\section{Edge-loss temperature profile of a lamp-heated wafer}

\subsection{The problem and its answer}

A circular wafer of radius $R$ and thickness $t$ absorbs lamp power uniformly and radiates from both faces. Its rim loses heat that the lamps do not replace, so heat flows outward through the wafer and the temperature falls towards the rim. This page derives the profile twice: first from a radial differential equation, then by minimising a functional over a set of modes.

The conventions are as follows.
\begin{itemize}
\item $Q$ is the absorbed lamp power per unit wafer area, both faces taken together.
\item $\varepsilon$ is the total hemispherical emissivity of each face, $\sigma$ the Stefan--Boltzmann constant and $k$ the thermal conductivity at the temperature $T_0$ defined next.
\item $T_0$ is the temperature at which the faces alone balance the lamps. With cold surroundings, whose radiation is set to zero,
\begin{equation}
Q = 2\varepsilon\sigma T_0^4 .
\label{eq:lamp}
\end{equation}
\item $q_e$ is the heat flux leaving through the rim, per unit of rim area $2\pi R t$. It is positive for a loss and has a prescribed value.
\item $\theta(r)=T(r)-T_0$ is the deviation caused by the rim loss.
\end{itemize}

To first order in $\theta$ the answer is
\begin{equation}
\theta(r) = -\frac{q_e L}{k}\,\frac{I_0(r/L)}{I_1(R/L)},
\qquad
L=\sqrt{\frac{k t}{8\varepsilon\sigma T_0^3}} ,
\label{eq:result}
\end{equation}
where $I_0$ and $I_1$ are modified Bessel functions of the first kind. Two abbreviations are used below:
\begin{equation}
h = 8\varepsilon\sigma T_0^3 = \frac{kt}{L^2},
\qquad
\beta=\frac{R}{L}.
\label{eq:abbr}
\end{equation}

\subsection{Route 1: heat balance of a ring}

\textbf{Step 1: the balance.} The heat flowing outward through the cylinder of radius $r$ is
\begin{equation}
P(r) = -2\pi r t k\,\frac{dT}{dr} .
\label{eq:flow}
\end{equation}
A ring between $r$ and $r+dr$ has wafer area $2\pi r\,dr$. In the steady state, the heat entering it equals the heat leaving it:
\begin{equation}
P(r) + 2\pi r\,Q\,dr = P(r+dr) + 2\pi r\,2\varepsilon\sigma T^4\,dr .
\end{equation}
Dividing by $2\pi r\,dr$ and letting $dr\to0$ gives
\begin{equation}
\frac{kt}{r}\frac{d}{dr}\left(r\frac{dT}{dr}\right) = 2\varepsilon\sigma T^4 - Q .
\label{eq:full}
\end{equation}

\textbf{Step 2: linearisation.} Put $T=T_0+\theta$ and use \eqref{eq:lamp}. The right-hand side becomes
\begin{equation}
2\varepsilon\sigma\left[(T_0+\theta)^4-T_0^4\right]
= h\theta\left(1+\frac{3\theta}{2T_0}+\frac{\theta^2}{T_0^2}+\frac{\theta^3}{4T_0^3}\right).
\label{eq:expansion}
\end{equation}
Keeping the first term leaves a linear equation. The factor 8 in $h$ is 2 for the two faces times 4 from the derivative of $T^4$. With $x=r/L$,
\begin{equation}
\frac{d^2\theta}{dx^2}+\frac1x\frac{d\theta}{dx}=\theta .
\label{eq:bessel}
\end{equation}

\textbf{Step 3: the solution that fits the centre.} Insert the power series $\theta=\sum_m c_m x^m$. The term in $x^{-1}$ requires $c_1=0$, and the other powers give $m^2c_m=c_{m-2}$. All odd coefficients therefore vanish, and
\begin{equation}
\theta = c_0\sum_{m=0}^{\infty}\frac{(x/2)^{2m}}{(m!)^2} = c_0 I_0(x) .
\end{equation}
The second independent solution of \eqref{eq:bessel} is $K_0(x)$, for which $x\,dK_0/dx\to-1$ as $x\to0$. By \eqref{eq:flow}, a term $BK_0$ would carry the heat flow $2\pi t k B$ out of the point $r=0$. There is no point source at the centre, so $B=0$.

\textbf{Step 4: the rim.} The flux conducted to the rim must equal the flux lost there:
\begin{equation}
-k\left.\frac{d\theta}{dr}\right|_{r=R}=q_e .
\label{eq:rim}
\end{equation}
Since $dI_0/dx=I_1$, this reads $-k c_0 I_1(R/L)/L=q_e$. Hence
\begin{equation}
c_0=-\frac{q_eL}{k\,I_1(R/L)} ,
\end{equation}
and $\theta=c_0I_0(r/L)$ is the result \eqref{eq:result}.

\subsection{Route 2: minimum of a functional, mode by mode}

This route solves no radial differential equation and imposes no slope at the rim.

\textbf{Step 1: the functional.} Consider
\begin{equation}
G[T]=\int_0^R\left[\frac{kt}{2}\left(\frac{dT}{dr}\right)^2+\frac25\varepsilon\sigma T^5-QT\right]2\pi r\,dr
+2\pi R t\,q_e\,T(R) .
\label{eq:G}
\end{equation}
Replace $T$ by $T+\eta v$ and differentiate with respect to $\eta$ at $\eta=0$:
\begin{equation}
\delta G=\int_0^R\left[kt\,\frac{dT}{dr}\frac{dv}{dr}+(2\varepsilon\sigma T^4-Q)v\right]2\pi r\,dr
+2\pi R t\,q_e\,v(R) .
\label{eq:dG}
\end{equation}

To see what $\delta G=0$ means, let $v$ equal 1 on the ring $a<r<b$ and fall linearly to 0 across a strip of width $w$ on either side. In the inner strip $dv/dr=1/w$, and in the outer one $dv/dr=-1/w$. As $w\to0$ the first term of \eqref{eq:dG} tends to $P(b)-P(a)$, with $P$ the outward heat flow $-2\pi r t k\,dT/dr$. Thus $\delta G=0$ states that net conduction out of the ring plus net loss from its faces is zero. If the ring extends to the rim, $v(R)=1$ and the last term supplies the rim loss in place of $P(b)$. A temperature field that makes $G$ stationary therefore satisfies the heat balance of every ring.

\textbf{Step 2: the quadratic part.} Put $T=T_0+\theta$. In the integrand of \eqref{eq:G}, the terms linear in $\theta$ add to $(2\varepsilon\sigma T_0^4-Q)\theta$, which vanishes by \eqref{eq:lamp}. The quadratic term is $4\varepsilon\sigma T_0^3\theta^2=\tfrac12h\theta^2$. Dropping cubic and higher terms gives
\begin{equation}
G=\text{const}+\int_0^R\left[\frac{kt}{2}\left(\frac{d\theta}{dr}\right)^2+\frac h2\theta^2\right]2\pi r\,dr
+2\pi R t\,q_e\,\theta(R) .
\label{eq:G2}
\end{equation}
The integral is positive for every nonzero $\theta$, so the stationary point is a minimum.

\textbf{Step 3: the modes.} Let $\alpha_0=0$ and let $\alpha_1<\alpha_2<\dots$ be the positive zeros of $J_1$. Write
\begin{equation}
\theta(r)=\sum_{n=0}^{\infty}a_n J_0(\alpha_n r/R) .
\end{equation}
These modes form a complete set for functions with a finite integral in \eqref{eq:G2}. With $s=r/R$ they obey
\begin{equation}
\int_0^1 J_0(\alpha_m s)J_0(\alpha_n s)\,s\,ds=\frac{J_0(\alpha_n)^2}{2}\,\delta_{mn},
\end{equation}
and their derivatives obey
\begin{equation}
\int_0^1 \alpha_m\alpha_nJ_1(\alpha_m s)J_1(\alpha_n s)\,s\,ds=\frac{\alpha_n^2J_0(\alpha_n)^2}{2}\,\delta_{mn}.
\end{equation}
Both parts of the integral are therefore free of cross terms:
\begin{equation}
G=\text{const}+\sum_{n=0}^\infty\left[\frac{\pi R^2J_0(\alpha_n)^2}{2}\left(h+\frac{kt\alpha_n^2}{R^2}\right)a_n^2
+2\pi R t\,q_e\,J_0(\alpha_n)\,a_n\right].
\end{equation}

\textbf{Step 4: the minimum.} Each bracket is a parabola in one amplitude. Setting its derivative to zero and using $h=kt\beta^2/R^2$ gives
\begin{equation}
a_n=-\frac{2q_eR}{k}\,\frac{1}{J_0(\alpha_n)\,(\alpha_n^2+\beta^2)} .
\label{eq:an}
\end{equation}
The profile is thus
\begin{equation}
\theta(r)=-\frac{q_eR}{k}\left[\frac{2}{\beta^2}+2\sum_{n=1}^{\infty}\frac{J_0(\alpha_n r/R)}{J_0(\alpha_n)(\alpha_n^2+\beta^2)}\right].
\label{eq:series}
\end{equation}

\textbf{Step 5: the sum.} For fixed $s=r/R$ between 0 and 1, consider
\begin{equation}
F(z)=\frac{J_0(sz)}{J_1(z)\,(z^2+\beta^2)} .
\end{equation}
The zeros of $J_1$ are real and simple, so the poles of $F$ are simple. Their residues are as follows.
\begin{itemize}
\item At $z=\pm\alpha_n$ with $n\ge1$, the derivative of $J_1$ is $J_0(\alpha_n)$. Each of the two residues is $J_0(\alpha_ns)/[J_0(\alpha_n)(\alpha_n^2+\beta^2)]$.
\item At $z=0$, $J_1(z)\approx z/2$, and the residue is $2/\beta^2$.
\item At $z=\pm i\beta$, $J_0(sz)=I_0(\beta s)$ and $J_1(z)=\pm iI_1(\beta)$. Each residue is $-I_0(\beta s)/[2\beta I_1(\beta)]$.
\end{itemize}

Integrate $F$ around the circles $|z|=\rho_N=(N+\tfrac34)\pi$, which pass between the zeros of $J_1$ for large $N$. On them $|J_0(sz)|\le e^{|\mathrm{Im}\,z|}$, while the asymptotic form of $J_1$ gives $|J_1(z)|\ge C e^{|\mathrm{Im}\,z|}/\sqrt{\rho_N}$ with a positive constant $C$. The integral is then bounded by $2\pi\rho_N^{3/2}/[C(\rho_N^2-\beta^2)]$, which tends to zero. By the residue theorem the residues add to zero, so
\begin{equation}
\frac{2}{\beta^2}+2\sum_{n=1}^{\infty}\frac{J_0(\alpha_ns)}{J_0(\alpha_n)(\alpha_n^2+\beta^2)}
=\frac{I_0(\beta s)}{\beta I_1(\beta)} .
\label{eq:sum}
\end{equation}
Inserting this in \eqref{eq:series} and using $R/\beta=L$ gives \eqref{eq:result} again.

\subsection{What each route assumes}

\textbf{Both routes} use these premises:
\begin{itemize}
\item The state is steady and axially symmetric, and $T$ is uniform through the thickness.
\item The absorbed lamp flux is uniform and does not depend on the wafer temperature.
\item The faces exchange heat by radiation alone, with an emissivity independent of temperature.
\item Terms beyond first order in $\theta$ are dropped from the heat balance.
\item The rim flux $q_e$ is fixed.
\end{itemize}

The cold surroundings enter through \eqref{eq:lamp}. If instead they supply a constant absorbed flux, that flux joins $Q$ in the balance at $T_0$. The expressions for $h$ and $L$ in terms of $T_0$ are unchanged.

\textbf{Route 1} assumes in addition that $T$ is twice differentiable inside the wafer, that no heat enters at the point $r=0$, and that the slope at the rim follows from \eqref{eq:rim}. It tolerates a conductivity that varies smoothly with temperature. The conductivity multiplies $dT/dr$, which is already of first order, so its variation contributes at second order.

\textbf{Route 2} assumes that the modes are complete and that the integral in \eqref{eq:G2} is finite. The second premise does the work of the centre condition: for a term in $K_0$ the integrand $(d\theta/dr)^2r$ grows as $1/r$ near the centre, and the integral diverges. The rim condition needs no separate premise because the last term of \eqref{eq:G} contains it. Every single mode has zero slope at $r=R$, so the rim slope cannot be found by differentiating \eqref{eq:series} term by term at $r=R$. It follows from the closed form.

\textbf{Relaxing the fixed rim flux.} Let the rim lose $q_e+g\,\theta(R)$ instead, with $g$ a positive coefficient. In Route 1 this changes the right-hand side of \eqref{eq:rim}; in Route 2 it adds $\pi R t\,g\,\theta(R)^2$ to $G$. The profile keeps its shape and becomes
\begin{equation}
\theta(r)=-\frac{q_eL}{k}\,\frac{I_0(r/L)}{I_1(\beta)+(gL/k)\,I_0(\beta)} .
\label{eq:robin}
\end{equation}
For a rim that radiates with the emissivity of the faces, $g=4\varepsilon\sigma T_0^3=h/2$, and therefore $gL/k=t/(2L)$.

\subsection{Reading the result}

\textbf{Mean deviation.} Integrating \eqref{eq:result} over the wafer with $\int_0^R I_0(r/L)\,r\,dr=RL\,I_1(R/L)$ gives
\begin{equation}
\bar\theta=-\frac{2q_eL^2}{kR}=-\frac{2t\,q_e}{hR} .
\label{eq:mean}
\end{equation}
This is the amplitude $a_0$ of Route 2. It also expresses the overall balance: the faces radiate less by exactly the power lost at the rim, $-\pi R^2h\bar\theta=2\pi Rt\,q_e$.

\textbf{Centre-to-rim difference.} From \eqref{eq:result},
\begin{equation}
\theta(0)-\theta(R)=\frac{q_eL}{k}\,\frac{I_0(\beta)-1}{I_1(\beta)} .
\end{equation}
For $\beta\to0$ this tends to $q_eR/(2k)$. For $\beta\to\infty$ it tends to $q_eL/k$, and at fixed $r/R>0$ the profile approaches
\begin{equation}
\frac{\theta(r)}{\theta(R)}\to\sqrt{\frac Rr}\;e^{-(R-r)/L} .
\label{eq:decay}
\end{equation}
The length $L$ is then the width of the cooled border.

\textbf{What the lamps can correct.} A small uniform increase $\delta Q$ adds the constant $\delta Q/h$ to $\theta$. The choice $\delta Q=2tq_e/R$ brings the mean back to $T_0$, but the centre-to-rim difference stays as it was.

\subsection{Numbers for a model wafer}

Take a model semiconductor wafer of diameter 100~mm with $T_0=900$~K. Its other parameters are assumed: thickness 0.6~mm, conductivity 15~W\,m$^{-1}$\,K$^{-1}$, emissivity 0.6 and rim flux 2~W\,cm$^{-2}$. The values below belong to this model.

The absorbed lamp flux is $Q=4.46$~W\,cm$^{-2}$, the loss coefficient is $h=198$~W\,m$^{-2}$\,K$^{-1}$, and the decay length is $L=6.73$~mm. Hence $\beta=7.42$ and $q_eL/k=8.98$~K. Equation \eqref{eq:result} gives:

\begin{center}
\begin{tabular}{ccc}
$r/R$ & $r$ (mm) & $\theta$ (K) \\
\hline
$0$ & $0$ & $-0.04$ \\
$1/2$ & 25.0 & $-0.34$ \\
$4/5$ & 40.0 & $-2.46$ \\
$9/10$ & 45.0 & $-4.86$ \\
$1$ & 50.0 & $-9.66$ \\
\end{tabular}
\end{center}

The deviation at the centre is less than a hundredth of that at the rim. The mean deviation is $-2.42$~K, and the rim loses 3.77~W in total. Restoring the mean takes a lamp increase of 1.1\% of $Q$.

Compared with the model wafer, wafers of higher conductivity are less cooled at the rim and more cooled at the centre. The plot shows $\theta(r)$ from \eqref{eq:result} for $k=15$, 60 and 240~W\,m$^{-1}$\,K$^{-1}$, with the diameter, thickness, emissivity, $T_0=900$~K and $q_e=2$~W\,cm$^{-2}$ held fixed. The horizontal line marks the mean deviation, which is the same for all three because \eqref{eq:mean} gives $\bar\theta=-2tq_e/(hR)$, without $k$.

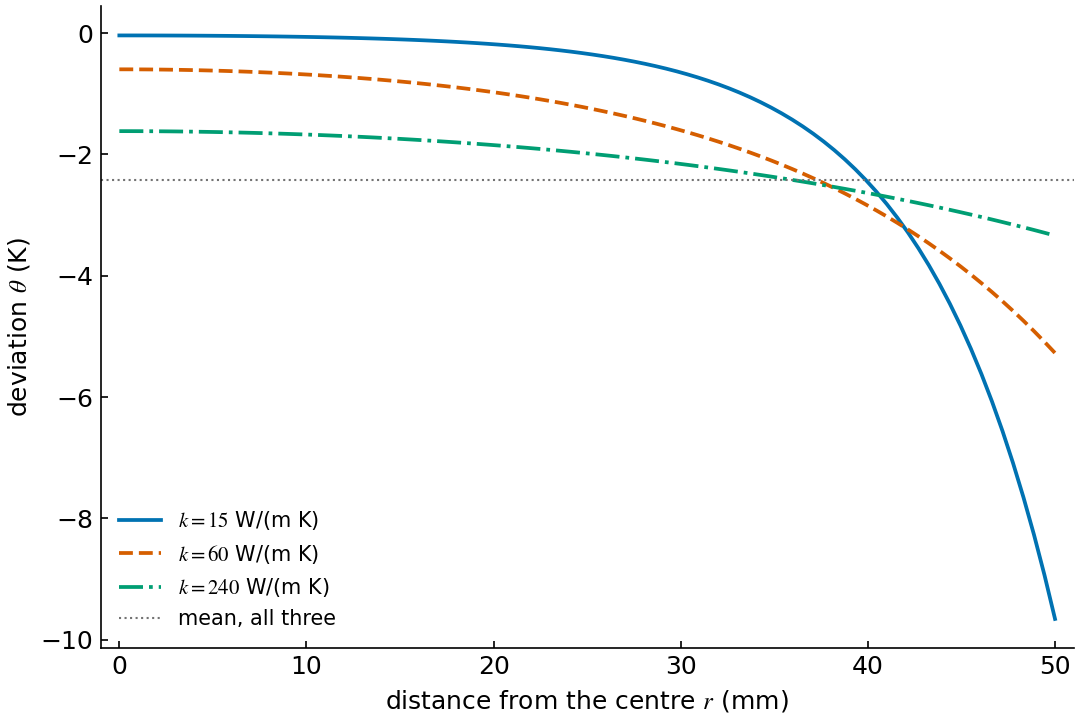

Two premises can be checked with these values. In \eqref{eq:expansion} the first dropped term, relative to $h\theta$, has magnitude $3|\theta|/(2T_0)$, which is 1.6\% at the rim. If the rim loss follows the rim temperature with $g=h/2$, equation \eqref{eq:robin} multiplies the whole profile by 0.954.